\section{Damping time of layer-by-layer oscillations}

\subsection*{Growth equation and damping criterion}

A crystal grows on a flat substrate of dimension $d$, with $0<d<4$. Lengths along the surface are measured in lattice constants and heights in monolayers (ML). With a flux of $F$ monolayers per unit time, the mean height is the coverage $\theta=Ft$. The coarse-grained height is $h=\theta+u(\mathbf r,\theta)$, with $u=0$ at $\theta=0$.

We assume that no atom desorbs, that the surface current is $\mathbf j=K\nabla\nabla^2u$ with no slope-dependent or nonlinear part, and that the only noise is the shot noise of the beam. The number of atoms landing on an area $\Omega$ in a time $t$ has the Poisson variance $F\Omega t$, and we represent its fluctuation by Gaussian white noise of that variance. The coefficient $K$ has the dimension length$^4$/time. We take the island spacing $l_D$ and the layer time $1/F$ as the scales that fix it, so that $K=\kappa Fl_D^4$, where the pure number $\kappa$ is an assumed parameter. Conservation of atoms then gives
\begin{equation}
\frac{\partial u}{\partial\theta}=-\kappa l_D^4\nabla^4u+\xi,\qquad
\langle\xi(\mathbf r,\theta)\,\xi(\mathbf r',\theta')\rangle
=\delta^d(\mathbf r-\mathbf r')\,\delta(\theta-\theta').
\label{eq:growth}
\end{equation}
Because this equation is linear, $u$ is Gaussian, with zero mean and variance $w^2=\langle u^2\rangle$.

Let each patch of the surface grow layer by layer and contribute a signal that has period one in its local height, $P(h)=\sum_m p_m e^{2\pi imh}$. The Gaussian average is
\begin{equation}
\langle P\rangle=\sum_m p_m\,e^{2\pi im\theta}\,e^{-2\pi^2m^2w^2}.
\label{eq:signal}
\end{equation}
The fundamental oscillation is therefore damped by the factor $A=e^{-2\pi^2w^2}$. We seek the coverage $\theta_c$ at which $w$ reaches a threshold $w_c$. The choice $w_c=1$ defines the coverage $\theta_{\rm ML}$ at which the surface has roughened by one layer. The choice $w_c^2=1/(2\pi^2)$ defines the coverage $\theta_e$ at which $A=1/e$.

\subsection*{A model with one wave}

Take a periodic cell of side $L$ and keep a single wave along the coordinate $r_1$, with wave number $q=2\pi/L$:
\begin{equation}
u=\sqrt{\frac{2}{L^d}}\,\bigl(a\cos qr_1+b\sin qr_1\bigr).
\end{equation}
The two basis functions are orthonormal on the cell. Projecting Eq.~\eqref{eq:growth} on them gives
\begin{equation}
\frac{da}{d\theta}=-\kappa l_D^4q^4a+\xi_a,\qquad
\langle\xi_a(\theta)\,\xi_a(\theta')\rangle=\delta(\theta-\theta'),
\end{equation}
and the same equation with an independent noise for $b$. Starting from zero, each amplitude acquires the variance
\begin{equation}
V=\int_0^\theta e^{-2\kappa l_D^4q^4(\theta-\theta')}\,d\theta'
=\theta\,\frac{1-e^{-x}}{x},
\label{eq:V}
\end{equation}
where
\begin{equation}
x=2\kappa l_D^4q^4\theta=\Bigl(\frac{\Lambda}{L}\Bigr)^4\theta,\qquad
\Lambda=2\pi(2\kappa)^{1/4}\,l_D .
\label{eq:x}
\end{equation}
Since $\cos^2qr_1+\sin^2qr_1=1$, the height variance is the same at every point:
\begin{equation}
w^2=\frac{2V}{L^d}=\frac{2L^{4-d}}{\Lambda^4}\,\bigl(1-e^{-x}\bigr).
\label{eq:onewave}
\end{equation}
For $x\ll1$ the shot noise accumulates freely and $w^2\simeq2\theta/L^d$. For $x\gg1$ the surface current balances it, and $w^2$ saturates at $2L^{4-d}/\Lambda^4$. The threshold is thus reached only in cells larger than
\begin{equation}
L_c=\bigl(\tfrac12\Lambda^4w_c^2\bigr)^{1/(4-d)} .
\end{equation}
For $L>L_c$, solving Eq.~\eqref{eq:onewave} for the coverage at which $w=w_c$ gives
\begin{equation}
\theta(L)=-\Bigl(\frac{L}{\Lambda}\Bigr)^4
\ln\Bigl[1-\Bigl(\frac{L_c}{L}\Bigr)^{4-d}\Bigr].
\label{eq:thetaL}
\end{equation}
This coverage diverges as $L\to L_c$, where smoothing holds the wave below the threshold. It also grows as $w_c^2L^d/2$ for large $L$, where the noise is averaged over a large area. An extended surface admits every wavelength, so we define $\theta_c$ in this model as the minimum of $\theta(L)$.

To find the minimum, eliminate $L$ from Eq.~\eqref{eq:onewave} with $L=\Lambda(\theta/x)^{1/4}$:
\begin{equation}
w^2=2g(x)\,\frac{\theta^s}{\Lambda^d},\qquad
g(x)=\frac{1-e^{-x}}{x^s},\qquad s=1-\frac d4 .
\label{eq:scaled}
\end{equation}
At $w=w_c$ the variable $x$ runs from $\infty$ to $0$ as $L$ rises from $L_c$, and $\theta$ is least where $g$ is greatest. The condition $g'=0$ reads
\begin{equation}
\frac{x_*}{e^{x_*}-1}=s,\qquad\text{or}\qquad
x_*=-s-W_{-1}\bigl(-se^{-s}\bigr),
\end{equation}
where $W_{-1}(z)$ is the solution of $We^W=z$ with $W<-1$. The function $x/(e^x-1)$ falls monotonically from 1 to 0, so for $0<s<1$ there is one positive root, and it is the maximum of $g$. With $M=M_1\equiv2g(x_*)$, Eq.~\eqref{eq:scaled} gives
\begin{equation}
\theta_c=\Bigl(\frac{w_c^2}{M}\Bigr)^{4/(4-d)}\Lambda^{4d/(4-d)}
\;\propto\;l_D^{\,4d/(4-d)} .
\label{eq:result}
\end{equation}
The wave that reaches the threshold first has the wavelength
\begin{equation}
L_*=L_c\,\bigl(1-e^{-x_*}\bigr)^{-1/(4-d)}\;\propto\;l_D^{\,4/(4-d)} .
\end{equation}
The threshold $w_c$ and the coefficient $\kappa$ enter the prefactors and leave both exponents unchanged.

\subsection*{Comparison with the infinite surface}

On an infinite surface the modes of Eq.~\eqref{eq:growth} are independent, and each has the variance \eqref{eq:V}. Let $S_d$ be the area of the unit sphere in $d$ dimensions, with $S_1=2$ and $S_2=2\pi$. By Eq.~\eqref{eq:x}, $(q/2\pi)^d=\Lambda^{-d}(x/\theta)^{d/4}$ and $dq/q=dx/(4x)$, so that
\begin{equation}
w^2=\int\frac{d^dq}{(2\pi)^d}\,V
=\frac{\theta^s}{\Lambda^d}\,\frac{S_d}{4}\int_0^\infty g(x)\,\frac{dx}{x}.
\end{equation}
An integration by parts gives $\Gamma(1-s)/s$ for the last integral. Hence
\begin{equation}
w^2=M_\infty\frac{\theta^s}{\Lambda^d},\qquad
M_\infty=\frac{S_d\,\Gamma(d/4)}{4-d}.
\label{eq:full}
\end{equation}
Equation~\eqref{eq:result} therefore holds for the infinite surface with $M=M_\infty$. The one-wave model takes the peak of $g$, and the infinite surface takes its integral over $\ln x$. The two values of $\theta_c$ differ by the factor $(M_\infty/M_1)^{1/s}$, which is independent of $l_D$, $\kappa$ and $w_c$:
\begin{center}
\begin{tabular}{cccccc}
\hline
$d$ & $4d/(4-d)$ & $x_*$ & $M_1$ & $M_\infty$ & $(M_\infty/M_1)^{1/s}$\\
\hline
1 & $4/3$ & $0.550$ & $1.32$ & $2.42$ & $2.23$\\
2 & $4$ & $1.26$ & $1.28$ & $5.57$ & $19.0$\\
\hline
\end{tabular}
\end{center}
In both dimensions the single wave has the same exponent as the infinite surface and reaches the threshold later.

For $d=2$, $M_\infty=\pi^{3/2}$, and Eq.~\eqref{eq:full} becomes $w^2=[\theta/(32\pi\kappa l_D^4)]^{1/2}$. The two thresholds and the damping factor of Eq.~\eqref{eq:signal} are then
\begin{equation}
\theta_{\rm ML}=32\pi\kappa\,l_D^4,\qquad
\theta_e=\frac{8\kappa}{\pi^3}\,l_D^4,\qquad
A=\exp\Bigl[-\sqrt{\theta/\theta_e}\Bigr].
\label{eq:d2}
\end{equation}
The one-wave model gives $\theta_e=4.91\,\kappa l_D^4$ in place of $0.258\,\kappa l_D^4$.

\subsection*{Irreversible nucleation on a metal surface}

For $d=2$, let adatoms of density $n$ diffuse with the coefficient $D_s$, and let any two that meet form a stable, immobile island. We set the capture numbers to one and take $n$ to be quasi-stationary, with deposition balanced by capture at islands of density $N$. Then
\begin{equation}
F=D_snN,\qquad \frac{dN}{dt}=D_sn^2=\frac{F^2}{D_sN^2},
\end{equation}
which integrates to $N^3=3\theta F/D_s$. We assume that nucleation ends at $\theta=1/3$ and define $l_D=N^{-1/2}$ there. This gives $l_D=(D_s/F)^{1/6}$, and Eq.~\eqref{eq:d2} becomes
\begin{equation}
\theta_{\rm ML}=32\pi\kappa\Bigl(\frac{D_s}{F}\Bigr)^{2/3},\qquad
\theta_e=\frac{8\kappa}{\pi^3}\Bigl(\frac{D_s}{F}\Bigr)^{2/3}.
\label{eq:twothirds}
\end{equation}

Consider a model wiring metal growing on its own (001) surface at $T=500$~K. We assume $\kappa=1$ and $D_s=D_0e^{-E_d/k_BT}$, with assumed values $D_0=10^{12}\ \mathrm{s^{-1}}$ in lattice units and $E_d=0.6$~eV. Then $D_s=8.96 \times 10^{5}\ \mathrm{s^{-1}}$. The table lists the model's results for three fluxes. The wavelength $L_*$ refers to the threshold $A=1/e$, and $t_e=\theta_e/F$ is the damping time.
\begin{center}
\begin{tabular}{cc|cc|ccc}
\hline
 & & \multicolumn{2}{c|}{one wave} & \multicolumn{3}{c}{infinite surface}\\
$F$ (ML/s) & $l_D$ & $L_*$ & $\theta_e$ (ML) & $\theta_e$ (ML) & $t_e$ (s) & $\theta_{\rm ML}$ (ML)\\
\hline
$0.1$ & $14.4$ & $2180$ & $2.12 \times 10^{5}$ & $1.11 \times 10^{4}$ & $1.11 \times 10^{5}$ & $4.34 \times 10^{6}$\\
$1$ & $9.82$ & $1010$ & $4.56 \times 10^{4}$ & $2400$ & $2400$ & $9.34 \times 10^{5}$\\
$10$ & $6.69$ & $470$ & $9830$ & $517$ & $51.7$ & $2.01 \times 10^{5}$\\
\hline
\end{tabular}
\end{center}

At $F=1$~ML/s the first wave to reach the threshold spans $103$ island spacings. The contribution of wavelengths shorter than $l_D$ to the variance of the infinite surface can be bounded with $V\le1/(2\kappa l_D^4q^4)$:
\begin{equation}
\Delta w^2\le\int_{2\pi/l_D}^\infty\frac{q\,dq}{2\pi}\,\frac{1}{2\kappa l_D^4q^4}
=\frac{1}{32\pi^3\kappa\,l_D^2}.
\end{equation}
At this flux the bound is a fraction $2.06 \times 10^{-4}$ of the threshold variance $1/(2\pi^2)$, so the damping comes from wavelengths longer than the island spacing.

A minimum of 4.56 × 10⁴ ML at $L_*=1010$ appears in the coverage $\theta(L)$ at which a single wave gives $A=1/e$, plotted from Eq.~\eqref{eq:thetaL} for the model metal at $F=1$~ML/s, $T=500$~K and $\kappa=1$. In smaller cells smoothing makes the coverage diverge as $L$ approaches $L_c=857$, and in larger ones the curve joins the line $w_c^2L^2/2$ of freely accumulating noise. The infinite surface, on which all wavelengths contribute, reaches the same threshold at 2400 ML, a factor of 19.0 below the minimum.

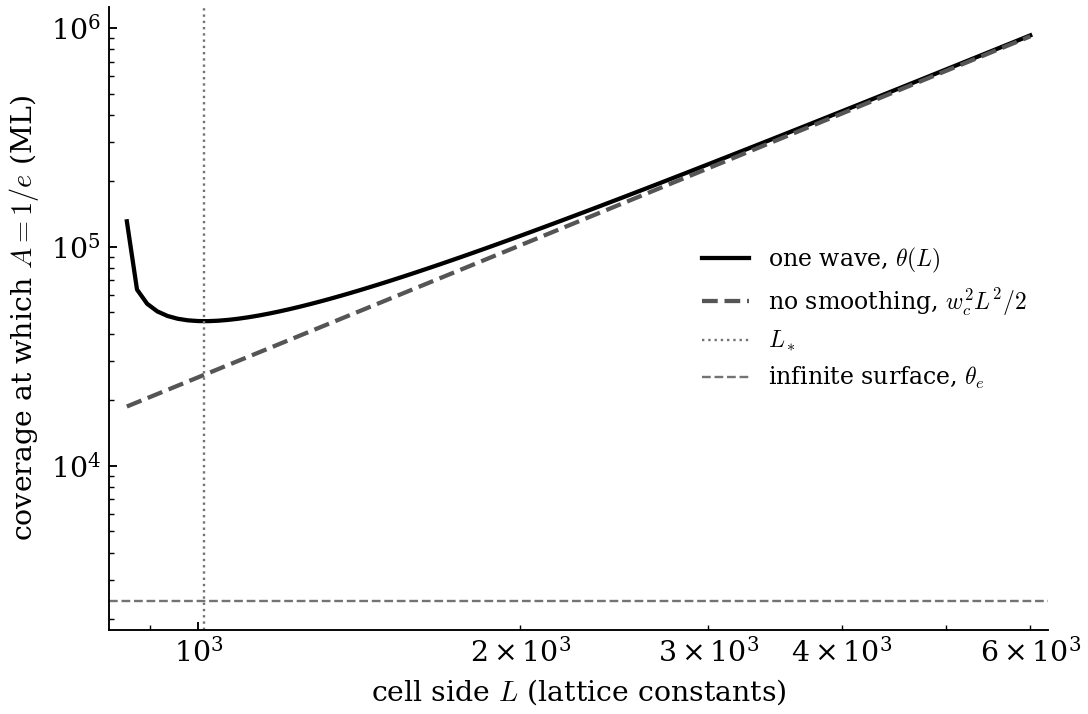

By Eq.~\eqref{eq:twothirds}, $t_e\propto D_s^{2/3}F^{-5/3}$. A tenfold increase of the flux divides the number of oscillations before $A$ falls to $1/e$ by $4.64$, and the damping time by $46.4$. At fixed flux both follow an Arrhenius law with the activation energy $2E_d/3$, which is $0.40$~eV in this model.